\section*{Shapiro steps and the Josephson voltage standard}

\paragraph{Statement.}
The gauge-invariant phase difference $\varphi$ of a Josephson junction at voltage $V$ obeys $\dot\varphi=2\pi V/\Phi_0$, with $\Phi_0=h/2e$ and $e>0$. A junction driven at frequency $f$ is locked on step $n$, an integer, if $\varphi(t+1/f)=\varphi(t)+2\pi n$. For any current--phase relation its mean voltage is then
\begin{equation}\label{eq:general}
\langle V\rangle=n\Phi_0 f .
\end{equation}
The smallest model has one phase and one harmonic, with critical current $I_c$, parallel resistance $R$, no capacitance and no noise:
\begin{equation}\label{eq:model}
I=I_c\sin\varphi+V/R .
\end{equation}

(i) Under voltage drive $V=V_0+V_{\rm ac}\cos2\pi ft$, the dc supercurrent vanishes unless $V_0=n\Phi_0f$. There the mean current fills an interval, the Shapiro step, centred on $n\Phi_0f/R$ and of full width
\begin{equation}\label{eq:width}
\Delta I_n=2I_c|J_n(a)|,\qquad a=\frac{V_{\rm ac}}{\Phi_0f},
\end{equation}
where $J_n$ is the Bessel function of the first kind.

(ii) Under current drive $I=I_0+I_{\rm ac}\cos2\pi ft$, with $a=RI_{\rm ac}/\Phi_0f$, the interval of $I_0$ that admits locking has a width obeying
\begin{equation}\label{eq:bound}
\bigl|\Delta I_n-2I_c|J_n(a)|\bigr|\le2\pi\epsilon I_c,\qquad \epsilon=\frac{I_cR}{\Phi_0f}.
\end{equation}
Thus \eqref{eq:width} returns as $\epsilon\to0$ at fixed $a>0$, when $I_c/I_{\rm ac}=\epsilon/a\to0$ and the resistor carries the ac current.

\paragraph{Proof.}
Integrating $\dot\varphi=2\pi V/\Phi_0$ over one period gives $2\pi n=2\pi\langle V\rangle/\Phi_0f$, which is \eqref{eq:general}.

For (i), put $\theta=2\pi ft$ and $\nu=V_0/\Phi_0f$. Then $\varphi=\varphi_0+\nu\theta+a\sin\theta$, and the Jacobi--Anger expansion gives
\begin{equation}
\sin\varphi=\sum_{k=-\infty}^{\infty}J_k(a)\sin[\varphi_0+(\nu+k)\theta].
\end{equation}
The series converges uniformly, and each term averages to zero over long times unless $k=-\nu$. For $\nu=n$, using $J_{-n}=(-1)^nJ_n$,
\begin{equation}\label{eq:mean}
\langle\sin\varphi\rangle=(-1)^nJ_n(a)\sin\varphi_0 .
\end{equation}
Varying $\varphi_0$ yields \eqref{eq:width}. The phase gains $2\pi n$ per period, so the model's steps lie at the general voltages \eqref{eq:general}, independently of $I_c$, $R$ and $a$.

For (ii), write $\varphi=n\theta+a\sin\theta+\psi(\theta)$ and $I_0=n\Phi_0f/R+xI_c$. Equation \eqref{eq:model} becomes
\begin{equation}
\frac{d\psi}{d\theta}=\epsilon\,(x-\sin\varphi).
\end{equation}
Locking means that $\psi$ has period $2\pi$. For each $\psi_0=\psi(0)$, the difference $\psi(2\pi)-\psi_0$ increases strictly with $x$, is nonpositive at $x=-1$ and nonnegative at $x=1$. Hence one $x\in[-1,1]$, continuous in $\psi_0$, locks the junction, and it equals $\langle\sin\varphi\rangle$. Since $|d\psi/d\theta|\le2\epsilon$, replacing $\psi$ by $\psi_0$ changes $\sin\varphi$ by at most $2\epsilon|\theta|$, whose mean over $-\pi\le\theta\le\pi$ is $\pi\epsilon$. With \eqref{eq:mean},
\begin{equation}\label{eq:edge}
|x-(-1)^nJ_n(a)\sin\psi_0|\le\pi\epsilon .
\end{equation}
The extremes of $x$ therefore lie within $\pi\epsilon$ of $\pm|J_n(a)|$, proving \eqref{eq:bound}.

\paragraph{Programmable array.}
Model a Nb/NbSi/Nb array as identical junctions \eqref{eq:model} in series, with assumed values $I_c$ = 1 mA and $R$ = 0.001 $\Omega$. All carry the same ac current, and each segment has its own dc bias. With $N_+$ junctions on step $1$, $N_-$ on step $-1$ and the rest on step $0$, the output is
\begin{equation}
U=(N_+-N_-)\Phi_0f .
\end{equation}
At $f$ = 18 GHz each junction contributes $\Phi_0f$ = 37.221 $\mu$V. Reaching 10 V takes 268666 junctions, which give 10.00002 V.

The three steps have equal Bessel widths when $J_0(a)=J_1(a)$, which holds at $a$ = 1.435. This requires $V_{\rm ac}$ = 53.4 $\mu$V or $I_{\rm ac}$ = 53.4 mA, and \eqref{eq:width} gives 1.10 mA. For the current-driven model $\epsilon$ = 0.0269, so its widths differ from this by at most 0.169 mA. By \eqref{eq:edge}, the biases $I_0=0$ and $\pm$37.2 mA admit locking with a margin on either side of at least $I_c[J_1(a)-\pi\epsilon]$ = 0.464 mA.

The voltage-driven widths \eqref{eq:width} of steps $0$ and $\pm1$ are compared with the least widths that \eqref{eq:bound} guarantees under current drive, as functions of $a$ at $I_c$ = 1 mA and $\epsilon$ = 0.0269. As the drive rises from zero, step $0$ shrinks while steps $\pm1$ open. The narrowest of the three Bessel widths is largest at the first crossing, $a$ = 1.435, where each step keeps at least 0.93 mA under current drive.

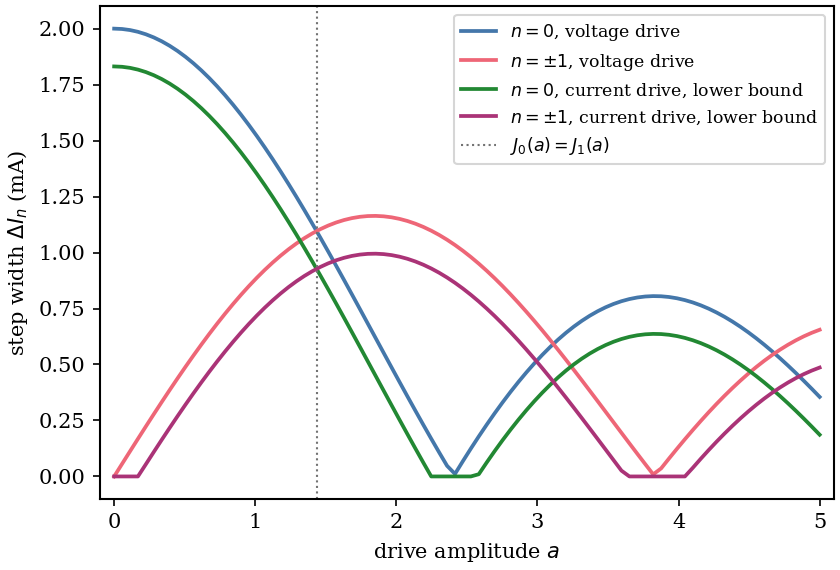

